\section*{Vacancy resistivity and its quenching slope}

\paragraph{Conventions.} The vacancy fraction $c$ is the number of vacancies divided by the number of lattice sites. The electron charge is $-e$ with $e>0$. The symbol $\Delta\rho$ means the resistivity of a wire minus the resistivity of the same wire without vacancies, both at the same temperature. The pressure is constant, and the temperature and the vacancy fraction are uniform across the wire.

\subsection*{Problem 1: Equilibrium vacancy fraction}

A crystal of $N$ atoms holds $n$ vacancies on $N+n$ sites. A vacancy forms when an atom moves from the interior to the surface. This costs the Gibbs energy $g_f=H_f-TS_f$, where $S_f$ leaves out the entropy of arrangement. The vacancies do not interact. Find the equilibrium fraction.

\paragraph{Solution.} The vacancies can be arranged in $(N+n)!/(N!\,n!)$ ways. The Gibbs energy relative to the perfect crystal is therefore
\begin{equation}
G(n)=n g_f-k_BT\ln\frac{(N+n)!}{N!\,n!}.
\end{equation}
For large $N$ and $n$, Stirling's formula $\ln x!\simeq x\ln x-x$ turns the logarithm into
\begin{equation}
(N+n)\ln(N+n)-N\ln N-n\ln n .
\end{equation}
At fixed $N$ the derivative is
\begin{equation}
\frac{dG}{dn}=g_f-k_BT\ln\frac{N+n}{n}.
\end{equation}
The second derivative, $k_BT\,[1/n-1/(N+n)]$, is positive, so the zero of the first derivative is a minimum. With $c=n/(N+n)$ it gives
\begin{equation}
c_{\rm eq}(T)=e^{-g_f/k_BT}=e^{S_f/k_B}\,e^{-H_f/k_BT}.
\label{ceq}
\end{equation}

\subsection*{Problem 2: From scattering to resistivity}

A degenerate free-electron gas has density $n_e$, mass $m$ and Fermi wavenumber $k_F$. The lattice has $n_s$ sites per volume. Vacancies scatter elastically and independently, with a differential cross section $d\sigma/d\Omega$ that depends on the scattering angle $\theta$. Phonons relax the current-carrying part of the distribution at the rate $1/\tau_{\rm ph}$, which vacancies leave unchanged. The rates add, and $n_e$ and $n_s$ are held fixed. Find the resistivity $\rho_v$ per unit vacancy fraction.

\paragraph{Solution.} Let the field $E$ point along $z$, and let $\beta$ be the angle between $\mathbf k$ and $z$. The departure from equilibrium has the form $\delta f=A(k)\cos\beta$. Elastic collisions with $c n_s$ vacancies per volume change it at the rate
\begin{equation}
\left.\frac{\partial\,\delta f}{\partial t}\right|_v
=c n_s v_F\int\frac{d\sigma}{d\Omega}\,
\left[\delta f(\mathbf k')-\delta f(\mathbf k)\right]d\Omega .
\end{equation}
The direction after scattering obeys
\begin{equation}
\cos\beta'=\cos\beta\cos\theta+\sin\beta\sin\theta\cos\varphi .
\end{equation}
The average over the azimuth $\varphi$ leaves $\cos\beta\cos\theta$. Hence $\delta f$ decays at the rate
\begin{equation}
\frac{1}{\tau_v}=c n_s v_F\sigma_{\rm tr},\qquad
\sigma_{\rm tr}=\int(1-\cos\theta)\frac{d\sigma}{d\Omega}\,d\Omega .
\end{equation}
The total rate is $1/\tau=1/\tau_{\rm ph}+1/\tau_v$. In the steady state the force $-eE$ shifts the Fermi sphere by $-eE\tau/\hbar$. The current density is then $n_ee^2\tau E/m$, and the resistivity is
\begin{equation}
\rho=\frac{m}{n_ee^2}\left(\frac1{\tau_{\rm ph}}+\frac1{\tau_v}\right).
\end{equation}
The second term is $\Delta\rho$. With $mv_F=\hbar k_F$,
\begin{equation}
\Delta\rho=\rho_v c,\qquad
\rho_v=\frac{n_s}{n_e}\,\frac{\hbar k_F\sigma_{\rm tr}}{e^2}.
\label{rhov}
\end{equation}

\subsection*{Problem 3: A screened model vacancy}

Let each atom supply one free electron, so that $n_e=n_s$ to the order used in Problem 2. Assume that a vacancy scatters in the $s$ wave alone, with phase shift $\delta_0$ at the Fermi energy. Find $\rho_v$.

\paragraph{Solution.} Removal of an ion of charge $+e$ leaves a local charge deficit of $-e$. Screening must therefore displace one electron from the neighbourhood. The Friedel sum rule for two spin directions, with the $s$ wave alone, reads
\begin{equation}
\frac{2}{\pi}\delta_0=-1,\qquad \delta_0=-\frac{\pi}{2}.
\end{equation}
The $s$-wave cross section per solid angle is $\sin^2\delta_0/k_F^2=1/k_F^2$. It is isotropic, so the term with $\cos\theta$ integrates to zero and
\begin{equation}
\sigma_{\rm tr}=\frac{4\pi}{k_F^2}.
\end{equation}
Insertion into \eqref{rhov} gives
\begin{equation}
\rho_v=\frac{4\pi\hbar}{e^2k_F},\qquad k_F=(3\pi^2n_s)^{1/3}.
\label{model}
\end{equation}
In this model $\rho_v$ does not depend on temperature, because $n_s$ is held fixed.

\subsection*{Problem 4: The contribution in equilibrium}

Take $\rho_v$, $H_f>0$ and $S_f$ independent of temperature. Find the equilibrium vacancy contribution, its temperature coefficient and the sign of its curvature.

\paragraph{Solution.} Equations \eqref{ceq} and \eqref{rhov} combine to
\begin{equation}
\Delta\rho_{\rm eq}(T)=\rho_v\,e^{S_f/k_B}\,e^{-H_f/k_BT}.
\label{eqrho}
\end{equation}
Differentiation gives
\begin{equation}
\frac{d\Delta\rho_{\rm eq}}{dT}=\frac{H_f}{k_BT^2}\,\Delta\rho_{\rm eq}.
\label{coef}
\end{equation}
A second differentiation gives
\begin{equation}
\frac{d^2\Delta\rho_{\rm eq}}{dT^2}
=\frac{H_f}{k_BT^3}\left(\frac{H_f}{k_BT}-2\right)\Delta\rho_{\rm eq}.
\end{equation}
For $T<H_f/2k_B$ the vacancy term thus bends the resistivity curve upward.

\subsection*{Problem 5: The slope after an ideal quench}

A wire reaches equilibrium at $T_q$ and is then cooled to a fixed measuring temperature $T_0$. In an ideal quench no vacancy is lost or gained, and the vacancies remain isolated. Find the slope of $\ln\Delta\rho$ against $1/T_q$. Treat constant $H_f$ and $S_f$ first, then a general $g_f(T)$. Compare with the slope of the equilibrium contribution when $\rho_v$ depends on temperature.

\paragraph{Solution.} The quench preserves $c=c_{\rm eq}(T_q)$, while $\rho_v$ takes its value at $T_0$. Let $\rho_0$ be one unit of resistivity, which makes the logarithms dimensionless. Then
\begin{equation}
\ln\frac{\Delta\rho}{\rho_0}=\ln\frac{\rho_v(T_0)}{\rho_0}
+\frac{S_f}{k_B}-\frac{H_f}{k_B}\frac1{T_q}.
\end{equation}
For constant $H_f$ and $S_f$ this is a straight line in $1/T_q$ with slope
\begin{equation}
\frac{d\ln(\Delta\rho/\rho_0)}{d(1/T_q)}=-\frac{H_f}{k_B}.
\label{slope}
\end{equation}
For a general $g_f(T)$, the relation $d/d(1/T)=-T^2\,d/dT$ gives
\begin{equation}
\frac{d}{d(1/T)}\left(-\frac{g_f}{k_BT}\right)
=-\frac{1}{k_B}\left(g_f-T\frac{dg_f}{dT}\right)
=-\frac{H_f(T)}{k_B},
\end{equation}
since $S_f=-dg_f/dT$ at constant pressure. The local slope at $T_q$ therefore yields $H_f(T_q)$ even when the plot is curved.

In equilibrium the prefactor is $\rho_v(T)$ and varies along the plot. The slope becomes
\begin{equation}
\frac{d\ln(\Delta\rho_{\rm eq}/\rho_0)}{d(1/T)}
=-\frac{H_f}{k_B}-T^2\frac{d\ln(\rho_v/\rho_0)}{dT}.
\end{equation}
Measurement at one fixed $T_0$ removes the last term.

\subsection*{Problem 6: A finite cooling rate}

Fixed sinks exchange vacancies with the crystal according to
\begin{equation}
\frac{dc}{dt}=-\kappa(T)\left[c-c_{\rm eq}(T)\right],\qquad \kappa>0 .
\end{equation}
The wire starts in equilibrium at $T_q$ and cools at the constant rate $q=-dT/dt>0$ to $T_0$. The functions $\kappa$ and $c_{\rm eq}$, the rate $q$ and the temperature $T_0$ are the same for all quenches, and $H_f>0$. Find the retained fraction $c_f$ and the enthalpy $H_{\rm app}$ that the local slope suggests.

\paragraph{Solution.} With temperature as the variable, $dc/dT=(\kappa/q)(c-c_{\rm eq})$. Define
\begin{equation}
\Phi(T)=\frac1q\int_{T_0}^{T}\kappa(T')\,dT' .
\end{equation}
Multiplication by $e^{-\Phi}$ gives
\begin{equation}
\frac{d}{dT}\left(c\,e^{-\Phi}\right)=c_{\rm eq}\frac{d}{dT}e^{-\Phi}.
\end{equation}
Integrate from $T_0$ to $T_q$, with the right side by parts. The terms at $T_q$ cancel because $c(T_q)=c_{\rm eq}(T_q)$, and
\begin{equation}
c_f=c_{\rm eq}(T_0)+\int_{T_0}^{T_q}\frac{dc_{\rm eq}}{dT}\,e^{-\Phi(T)}\,dT .
\label{cf}
\end{equation}
Since $\Phi$ does not depend on $T_q$, the derivative is
\begin{equation}
\frac{dc_f}{dT_q}=\left.\frac{dc_{\rm eq}}{dT}\right|_{T_q}e^{-\Phi(T_q)} .
\end{equation}
Define $H_{\rm app}$ as $-k_B$ times the local slope of $\ln c_f$ against $1/T_q$. Then
\begin{equation}
H_{\rm app}=H_f\,\frac{c_{\rm eq}(T_q)\,e^{-\Phi(T_q)}}{c_f}.
\label{happ}
\end{equation}
The factor $e^{-\Phi}$ falls with $T$, and $c_{\rm eq}$ rises with $T$. Replacing $e^{-\Phi(T)}$ in \eqref{cf} by its smallest value shows that
\begin{equation}
c_f\ge c_{\rm eq}(T_0)\left[1-e^{-\Phi(T_q)}\right]
+c_{\rm eq}(T_q)\,e^{-\Phi(T_q)}
>c_{\rm eq}(T_q)\,e^{-\Phi(T_q)} .
\end{equation}
Replacing it by 1 shows that $c_f<c_{\rm eq}(T_q)$. The two bounds give
\begin{equation}
e^{-\Phi(T_q)}<\frac{H_{\rm app}}{H_f}<1 .
\end{equation}
Loss to these sinks makes the slope too shallow. For $q\to\infty$ the exponent $\Phi(T_q)$ tends to zero, and the ideal slope \eqref{slope} returns.

\subsection*{Problem 7: Two quenches}

Ideal quenches from $T_1$ and $T_2>T_1$ leave $\Delta\rho_1$ and $\Delta\rho_2$. Take $H_f$, $S_f$ and $\rho_v$ constant. Find $H_f$, $S_f$ and the equilibrium contribution at a temperature $T$. Then find the effect of an error in the second reading and of an error in $\rho_v$.

\paragraph{Solution.} The difference of the two logarithms eliminates $\rho_v$ and $S_f$:
\begin{equation}
H_f=\frac{k_B\ln(\Delta\rho_2/\Delta\rho_1)}{1/T_1-1/T_2}.
\label{twoH}
\end{equation}
The first reading then gives
\begin{equation}
S_f=k_B\ln\frac{\Delta\rho_1}{\rho_v}+\frac{H_f}{T_1}.
\label{twoS}
\end{equation}
Insertion of both into \eqref{eqrho} gives
\begin{equation}
\Delta\rho_{\rm eq}(T)=\Delta\rho_1\left(\frac{\Delta\rho_2}{\Delta\rho_1}\right)^{w},
\qquad w=\frac{1/T_1-1/T}{1/T_1-1/T_2}.
\label{interp}
\end{equation}
If the second reading is multiplied by $1+\varepsilon$, the enthalpy changes by
\begin{equation}
\delta H_f=\frac{k_B\ln(1+\varepsilon)}{1/T_1-1/T_2},
\label{err}
\end{equation}
and $\Delta\rho_{\rm eq}(T)$ is multiplied by $(1+\varepsilon)^w$. If $\rho_v$ is multiplied by a factor $b$, then $S_f$ changes by $-k_B\ln b$, while $H_f$ and $\Delta\rho_{\rm eq}(T)$ stay the same.

\subsection*{Problem 8: A model wire near 3000 K}

A wire of a model metal takes the place of a tungsten wire near 3000 K. It has an assumed site density of 60 nm$^{-3}$ and the model vacancies of Problem 3, with one free electron per atom. Two invented readings, taken at 300 K after quenching, are listed below.

\begin{center}
\begin{tabular}{lll}
Quench & $T_q$ (K) & $\Delta\rho$ (n$\Omega$\,m)\\
\hline
1 & 2800 & 0.016\\
2 & 3200 & 0.097
\end{tabular}
\end{center}

(a) Find $\rho_v$, $H_f$ and $S_f$, taking the quenches as ideal.

(b) Find the equilibrium vacancy fraction, the resistivity contribution and its temperature coefficient at 3000 K.

(c) Find the change in $H_f$ if the second reading is raised by 5\%.

(d) Let a wire with the $H_f$ of part (a) cool from 3000 K to 300 K at 100000 K/s. Its sinks follow $\kappa=\kappa_0e^{-H_m/k_BT}$, with an assumed prefactor $\kappa_0$ of 10000 s$^{-1}$ and an assumed migration enthalpy $H_m$ of 1.7 eV. Find the retained share of vacancies and the apparent enthalpy.

\paragraph{Solution.} (a) The site density gives a Fermi wavenumber of 12.1 nm$^{-1}$. Equation \eqref{model} then gives $\rho_v$ as 4260 n$\Omega$\,m per unit vacancy fraction. From \eqref{twoH}, $H_f$ is 3.48 eV. The plot of $\ln(\Delta\rho/\rho_0)$ against $1/T_q$ has the slope $-H_f/k_B$, which is −4.04 × 10⁴ K. From \eqref{twoS}, $S_f/k_B$ is 1.92.

(b) Equation \eqref{ceq} gives an equilibrium fraction of 9.81 × 10⁻⁶ at 3000 K. Multiplication by $\rho_v$ gives
\begin{equation}
\Delta\rho_{\rm eq}=\rho_v\,e^{S_f/k_B}\,e^{-H_f/k_BT},
\end{equation}
with the value 0.0418 n$\Omega$\,m. The interpolation \eqref{interp}, with $w$ equal to 0.533, gives the same value without use of $\rho_v$. By \eqref{coef} the contribution rises by 1.88 × 10⁻⁴ n$\Omega$\,m per kelvin, which is 0.449\% of itself per kelvin. The temperature lies below $H_f/2k_B$, which is 2.02 × 10⁴ K, so the contribution curves upward.

(c) Equation \eqref{err} gives an increase in $H_f$ of 0.0942 eV.

(d) With $a=H_m/k_B$ and the exponential integral Ei, an antiderivative of $e^{-a/T}$ is
\begin{equation}
P(T)=T e^{-a/T}+a\,\mathrm{Ei}(-a/T).
\end{equation}
This follows by differentiation: the derivative of the first term is $(1+a/T)e^{-a/T}$, and that of the second is $-(a/T)e^{-a/T}$. Hence
\begin{equation}
\Phi(T)=\frac{\kappa_0}{q}\left[P(T)-P(T_0)\right].
\end{equation}
At 3000 K the exponent $\Phi$ is 0.0499. Numerical integration of \eqref{cf} gives a retained share $c_f/c_{\rm eq}(T_q)$ of 0.9697. Equation \eqref{happ} then gives an apparent enthalpy of 3.413 eV, against the 3.479 eV put in. The slope is too shallow, as the inequality of Problem 6 requires.

The plot below shows $H_{\rm app}$ against the cooling rate $q$ for quenches from 3000 K to 300 K, with $H_f$, $\kappa_0$ and $H_m$ held at the values used here. The apparent enthalpy lies between the lower bound $H_fe^{-\Phi(T_q)}$ and $H_f$, and it approaches $H_f$ as the cooling becomes faster.

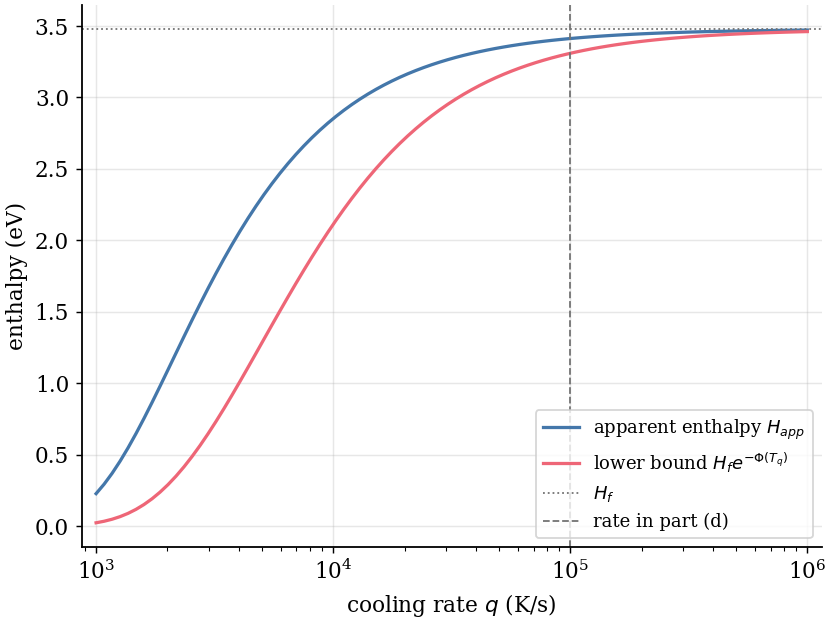

All values in this problem belong to the model wire and its assumed parameters, not to tungsten.